# Radiative master equation of a laser-driven two-level atom

A laser drives an atom coherently, while the empty modes of the electromagnetic field carry photons away from it. Eliminating these modes gives a closed equation, the master equation, for the atom's $2\times2$ density matrix $\rho$. The diagonal elements of $\rho$ are the level populations, and the off-diagonal elements, the coherences, fix the mean dipole moment.

## Premises and conventions

Units are SI and frequencies are angular. Square brackets denote the commutator, $\{X,Y\}=XY+YX$, and h.c. is the Hermitian conjugate.

1. **Atom.** The atom is at rest and has a ground state $|g\rangle$ and an excited state $|e\rangle$. Its transition frequency $\omega_0$ includes the shift caused by the vacuum. With $\sigma=|g\rangle\langle e|$, it couples to the electric field through the dipole operator $\mathbf d(\sigma+\sigma^\dagger)$, where $\mathbf d$ is a real vector of length $d$.
2. **Laser.** The drive is a classical field $\mathbf E_0\cos\omega_Lt$. The Rabi frequency is $\Omega=-\mathbf d\cdot\mathbf E_0/\hbar$, made positive by the choice of the sign of $|e\rangle$. The detuning is $\Delta=\omega_L-\omega_0$, and $\Omega'=\sqrt{\Omega^2+\Delta^2}$.
3. **Rotating-wave approximation.** Both $\Omega'$ and the decay rates are much smaller than $\omega_L$, and couplings that oscillate at $2\omega_L$ in the frame of the laser are dropped.
4. **Born approximation.** At $t=0$ the quantized field is in its vacuum state $|0\rangle$, uncorrelated with the atom. The equation of motion is kept to second order in the atom–vacuum coupling.
5. **Markov approximation.** The field correlation function decays within a time $\tau_c$, much shorter than the time in which the vacuum changes the atomic state. We consider $t\gg\tau_c$.

A sixth premise, a flat spectrum, is stated in Step 5.

## Step 1: The Hamiltonian in the rotating frame

Quantize the field in a volume $\mathcal V$. Mode $k$ has frequency $\omega_k$, real polarization vector $\mathbf e_k$ and annihilation operator $a_k$. With the atom at the origin, it contributes the field $\sqrt{\hbar\omega_k/2\varepsilon_0\mathcal V}\,\mathbf e_k(a_k+a_k^\dagger)$. The dipole energy is therefore $\hbar(\sigma+\sigma^\dagger)(B+B^\dagger)$, with

$$B=\sum_k g_ka_k,\qquad g_k=-\sqrt{\frac{\omega_k}{2\varepsilon_0\hbar\mathcal V}}\;\mathbf d\cdot\mathbf e_k .$$

Write the frequency of the uncoupled atom as $\omega_0-S_0$, where $S_0$ is a shift of second order in $g_k$ that Step 5 fixes. Then

$$H_{\rm lab}=\hbar(\omega_0-S_0)\sigma^\dagger\sigma+\sum_k\hbar\omega_ka_k^\dagger a_k+\hbar(\sigma+\sigma^\dagger)\left(\Omega\cos\omega_Lt+B+B^\dagger\right).$$

Pass to the laser's frame with $U=e^{-i\omega_LtN}$, where $N=\sigma^\dagger\sigma+\sum_ka_k^\dagger a_k$ counts excitations. The Hamiltonian becomes $U^\dagger H_{\rm lab}U-\hbar\omega_LN$, in which $\sigma$ and $a_k$ each acquire a factor $e^{-i\omega_Lt}$. The products $\sigma B$ and $\sigma^\dagger B^\dagger$, and half of the drive terms, now oscillate at $2\omega_L$. Premise 3 removes them and leaves $H-\hbar S_0\sigma^\dagger\sigma+H_F+V$, where

$$H=-\hbar\Delta\,\sigma^\dagger\sigma+\frac{\hbar\Omega}{2}(\sigma+\sigma^\dagger),\tag{1}$$

$$H_F=\sum_k\hbar(\omega_k-\omega_L)a_k^\dagger a_k,\qquad V=\hbar(\sigma^\dagger B+\sigma B^\dagger).$$

## Step 2: The spectrum of the vacuum

Define the mode density weighted by the squared coupling,

$$\Gamma(\omega)=2\pi\sum_kg_k^2\,\delta(\omega-\omega_k).$$

In free space each polarization has $\mathcal V\omega^2/(2\pi c)^3$ modes per unit frequency and solid angle. For a wave travelling at an angle $\vartheta$ to $\mathbf d$, the two transverse polarizations give $\sum(\mathbf d\cdot\mathbf e_k)^2=d^2\sin^2\vartheta$. The integral of $\sin^2\vartheta$ over all directions is $8\pi/3$, so

$$\Gamma(\omega)=2\pi\,\frac{\mathcal V\omega^2}{(2\pi c)^3}\,\frac{\omega d^2}{2\varepsilon_0\hbar\mathcal V}\,\frac{8\pi}{3}=\frac{\omega^3d^2}{3\pi\varepsilon_0\hbar c^3}.\tag{2}$$

We take the couplings to be cut off smoothly far above $\omega_L$, so that the frequency integrals below converge.

## Step 3: Eliminating the field

A tilde marks the interaction picture with respect to $H+H_F$, which contains the laser drive to all orders. The $S_0$ term is already of second order and adds a single commutator to the equation for $\rho$; we restore it in Eq. (4).

The density matrix $\chi$ of atom plus field obeys $\dot{\tilde\chi}=-(i/\hbar)[\tilde V,\tilde\chi]$. Integrate this equation, insert the result into its right side, and take the trace over the field. The term containing $\chi(0)$ vanishes because $\langle0|B|0\rangle=0$, leaving

$$\dot{\tilde\rho}(t)=-\frac1{\hbar^2}\int_0^td\tau\;\mathrm{Tr}_F\big[\tilde V(t),[\tilde V(t-\tau),\tilde\chi(t-\tau)]\big].$$

The right side already contains two factors of $V$. Premise 4 therefore lets us replace $\tilde\chi$ by $\tilde\rho\otimes|0\rangle\langle0|$. Since $B|0\rangle=0$, three of the four vacuum averages of two field operators vanish. The remaining one is the correlation function

$$C(\tau)=\langle0|\tilde B(t)\tilde B^\dagger(t-\tau)|0\rangle=\frac1{2\pi}\int_0^\infty d\omega\,\Gamma(\omega)\,e^{-i(\omega-\omega_L)\tau}.$$

Expanding the double commutator gives

$$\dot{\tilde\rho}(t)=\int_0^td\tau\,C(\tau)\Big(\tilde\sigma(t-\tau)\,\tilde\rho(t-\tau)\,\tilde\sigma^\dagger(t)-\tilde\sigma^\dagger(t)\,\tilde\sigma(t-\tau)\,\tilde\rho(t-\tau)\Big)+\text{h.c.}\tag{3}$$

By premise 5, $\tilde\rho$ changes little while $C(\tau)$ decays. We replace $\tilde\rho(t-\tau)$ by $\tilde\rho(t)$ in Eq. (3) and extend the integral to infinity. Leaving the interaction picture, we obtain

$$\dot\rho=-\frac i\hbar[H-\hbar S_0\sigma^\dagger\sigma,\rho]+\left(A\rho\sigma^\dagger-\sigma^\dagger A\rho+\text{h.c.}\right),\tag{4}$$

$$A=\int_0^\infty d\tau\,C(\tau)\,e^{-iH\tau/\hbar}\,\sigma\,e^{iH\tau/\hbar}.$$

## Step 4: The three frequencies of the driven atom

To evaluate $A$, use the eigenstates of $H$, called dressed states. Define $\theta$ between $0$ and $\pi/2$ by $\cos2\theta=-\Delta/\Omega'$ and $\sin2\theta=\Omega/\Omega'$. Then

$$|+\rangle=\cos\theta\,|e\rangle+\sin\theta\,|g\rangle,\qquad|-\rangle=-\sin\theta\,|e\rangle+\cos\theta\,|g\rangle$$

have the energies $\hbar(-\Delta\pm\Omega')/2$. In this basis $\sigma=X_1+X_0+X_{-1}$, with

$$X_1=\cos^2\theta\,|-\rangle\langle+|,\qquad X_{-1}=-\sin^2\theta\,|+\rangle\langle-|,$$

$$X_0=\sin\theta\cos\theta\,\big(|+\rangle\langle+|-|-\rangle\langle-|\big).$$

Each part satisfies $[H,X_m]=-m\hbar\Omega'X_m$, so $e^{-iH\tau/\hbar}X_me^{iH\tau/\hbar}=X_me^{im\Omega'\tau}$. The integral over $\tau$ follows from $\int_0^\infty e^{ix\tau}d\tau=\pi\delta(x)+i\,\mathrm P(1/x)$, where P denotes the principal value:

$$A=\sum_{m=-1}^{1}K(\nu_m)X_m,\qquad\nu_m=\omega_L+m\Omega',\tag{5}$$

$$K(\nu)=\frac{\Gamma(\nu)}2+iS(\nu),\qquad S(\nu)=\frac1{2\pi}\,\mathrm P\!\int_0^\infty\frac{\Gamma(\omega)}{\nu-\omega}\,d\omega .$$

The driven atom thus samples the vacuum at the laser frequency and at the two sidebands $\omega_L\pm\Omega'$.

## Step 5: A flat spectrum gives the master equation

Because $|\Delta|\le\Omega'$, the band from $\omega_L-\Omega'$ to $\omega_L+\Omega'$ contains $\omega_0$. **Premise 6** is that $K$ is flat over this band: $|K(\nu)-K(\omega_0)|\ll\Gamma(\omega_0)$.

All three coefficients in Eq. (5) can then be set equal to $K(\omega_0)$, and the parts $X_m$ add up to $A=K(\omega_0)\sigma$. The terms in parentheses in Eq. (4) become

$$\Gamma(\omega_0)\left(\sigma\rho\sigma^\dagger-\tfrac12\{\sigma^\dagger\sigma,\rho\}\right)-iS(\omega_0)[\sigma^\dagger\sigma,\rho].$$

The last term raises the transition frequency by $S(\omega_0)$. Premise 1 defines $\omega_0$ as the shifted frequency, so $S_0=S(\omega_0)$, and the two shift terms cancel. Under premises 1 to 6, with $H$ from Eq. (1) and the free-space spectrum of Eq. (2),

$$\boxed{\;\dot\rho=-\frac i\hbar[H,\rho]+\Gamma\left(\sigma\rho\sigma^\dagger-\tfrac12\{\sigma^\dagger\sigma,\rho\}\right),\qquad\Gamma=\frac{\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3}\;}\tag{6}$$

The anticommutator removes population from $|e\rangle$ at the rate $\Gamma\rho_{ee}$. The term $\Gamma\sigma\rho\sigma^\dagger$ returns it to $|g\rangle$, so the trace of $\rho$ stays equal to 1. Each such transfer emits one photon.

## Step 6: The steady state

With $\rho_{eg}=\langle e|\rho|g\rangle$ and $\rho_{gg}=1-\rho_{ee}$, the matrix elements of Eq. (6) are the optical Bloch equations:

$$\dot\rho_{ee}=-\Gamma\rho_{ee}-\Omega\,\mathrm{Im}\,\rho_{eg},\qquad\dot\rho_{eg}=\left(i\Delta-\frac\Gamma2\right)\rho_{eg}+\frac{i\Omega}2(2\rho_{ee}-1).$$

Without drive, the population decays at the rate $\Gamma$ and the coherence at $\Gamma/2$. With drive, setting $\dot\rho_{eg}=0$ gives $\mathrm{Im}\,\rho_{eg}=\Omega\Gamma(2\rho_{ee}-1)/(4\Delta^2+\Gamma^2)$. Inserting this into $\dot\rho_{ee}=0$ yields

$$\rho_{ee}=\frac{\Omega^2/4}{\Delta^2+\Gamma^2/4+\Omega^2/2}.\tag{7}$$

The photon emission rate $\Gamma\rho_{ee}$ therefore approaches $\Gamma/2$ when $\Omega$ greatly exceeds $\Gamma$ and $|\Delta|$.

## Step 7: A spectrum that is not flat

Equations (4) and (5) use neither premise 6 nor the free-space form of $\Gamma(\omega)$. They hold for any set of modes that meets premises 3 to 5. In place of premise 6, now assume that $\Omega'$ is much larger than every $\Gamma(\nu_m)$ and $|S(\nu_m)-S_0|$.

Absorb the $S_0$ term by replacing $K$ with $K-iS_0$, and insert $\sigma^\dagger=\sum_nX_n^\dagger$ into Eq. (4). In the interaction picture, a term containing $X_m$ and $X_n^\dagger$ oscillates at $(m-n)\Omega'$. Terms with $m\ne n$ average out over a decay time, and dropping them (the secular approximation) leaves

$$\dot\rho=-\frac i\hbar[H+H',\rho]+\sum_m\Gamma(\nu_m)\left(X_m\rho X_m^\dagger-\tfrac12\{X_m^\dagger X_m,\rho\}\right).$$

Here $H'=\hbar\sum_m\big(S(\nu_m)-S_0\big)X_m^\dagger X_m$ is diagonal in the dressed basis and shifts its levels. The dressed transitions have separate rates:

$$w_{+\to-}=\Gamma(\omega_L+\Omega')\cos^4\theta,\qquad w_{-\to+}=\Gamma(\omega_L-\Omega')\sin^4\theta .$$

Emission at $\omega_L$ leaves the dressed populations unchanged but damps the coherence between $|+\rangle$ and $|-\rangle$. The total decay rate of that coherence is $\tfrac12\Gamma(\omega_L)\sin^22\theta+\tfrac12(w_{+\to-}+w_{-\to+})$.

## Numerical illustration: a model of a trapped Mg⁺ ion

Model the ion as two levels at rest in free space, with an assumed transition wavelength $\lambda$ = 280 nm and an assumed linewidth $\Gamma/2\pi$ = 41 MHz. The results below belong to this model. The laser is polarized along the dipole and set to $\Omega/2\pi$ = 100 MHz and $\Delta/2\pi$ = −20 MHz.

| Quantity | Formula | Value |
|---|---|---|
| Transition frequency | $\omega_0/2\pi=c/\lambda$ | 1071 THz |
| Lifetime | $1/\Gamma$ | 3.88 ns |
| Dipole moment | $d=\sqrt{3\pi\varepsilon_0\hbar c^3\Gamma/\omega_0^3}$ | 1.42 × 10⁻²⁹ C m |
| Field amplitude | $E_0=\hbar\Omega/d$ | 4680 V/m |
| Intensity | $\varepsilon_0cE_0^2/2$ | 2.90 W/cm² |
| Sideband offset | $\Omega'/2\pi$ | 102 MHz |

The ratios in premise 3 are $\Omega'/\omega_L$ = 9.5 × 10⁻⁸ and $\Gamma/\omega_L$ = 3.8 × 10⁻⁸, both far below 1. By Eq. (2), the fractional departure of $\Gamma(\nu)$ from $\Gamma$ across the band is at most $\big(1+(|\Delta|+\Omega')/\omega_0\big)^3-1$, which equals 3.4 × 10⁻⁷. The real part of $K$ thus meets premise 6; the flatness of $S$ and the short memory time remain premises of the model.

Equation (7) then gives an excited-state population $\rho_{ee}$ = 0.430, and the model ion emits $\Gamma\rho_{ee}$ = 1.11 × 10⁸ photons per second.

The Rabi frequency is varied in the figure, which shows Eq. (7) at fixed $\Gamma/2\pi$ = 41 MHz on resonance, at the example's $\Delta/2\pi$ = −20 MHz, and at two detunings farther from resonance; the vertical line marks the example's $\Omega/2\pi$ = 100 MHz. The population grows as $\Omega^2$ under weak drive and saturates at $1/2$ under strong drive. It reaches half of this limit at $\Omega^2=2\Delta^2+\Gamma^2/2$, so a laser farther from resonance needs a stronger field to saturate the ion.

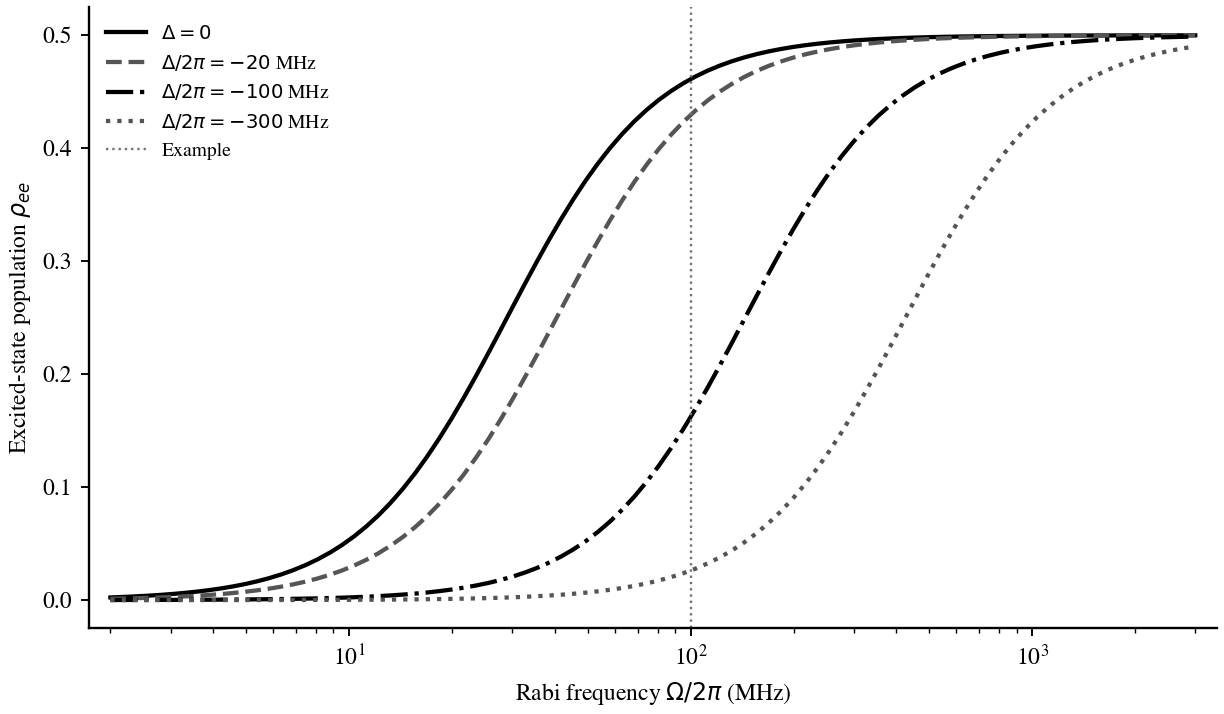

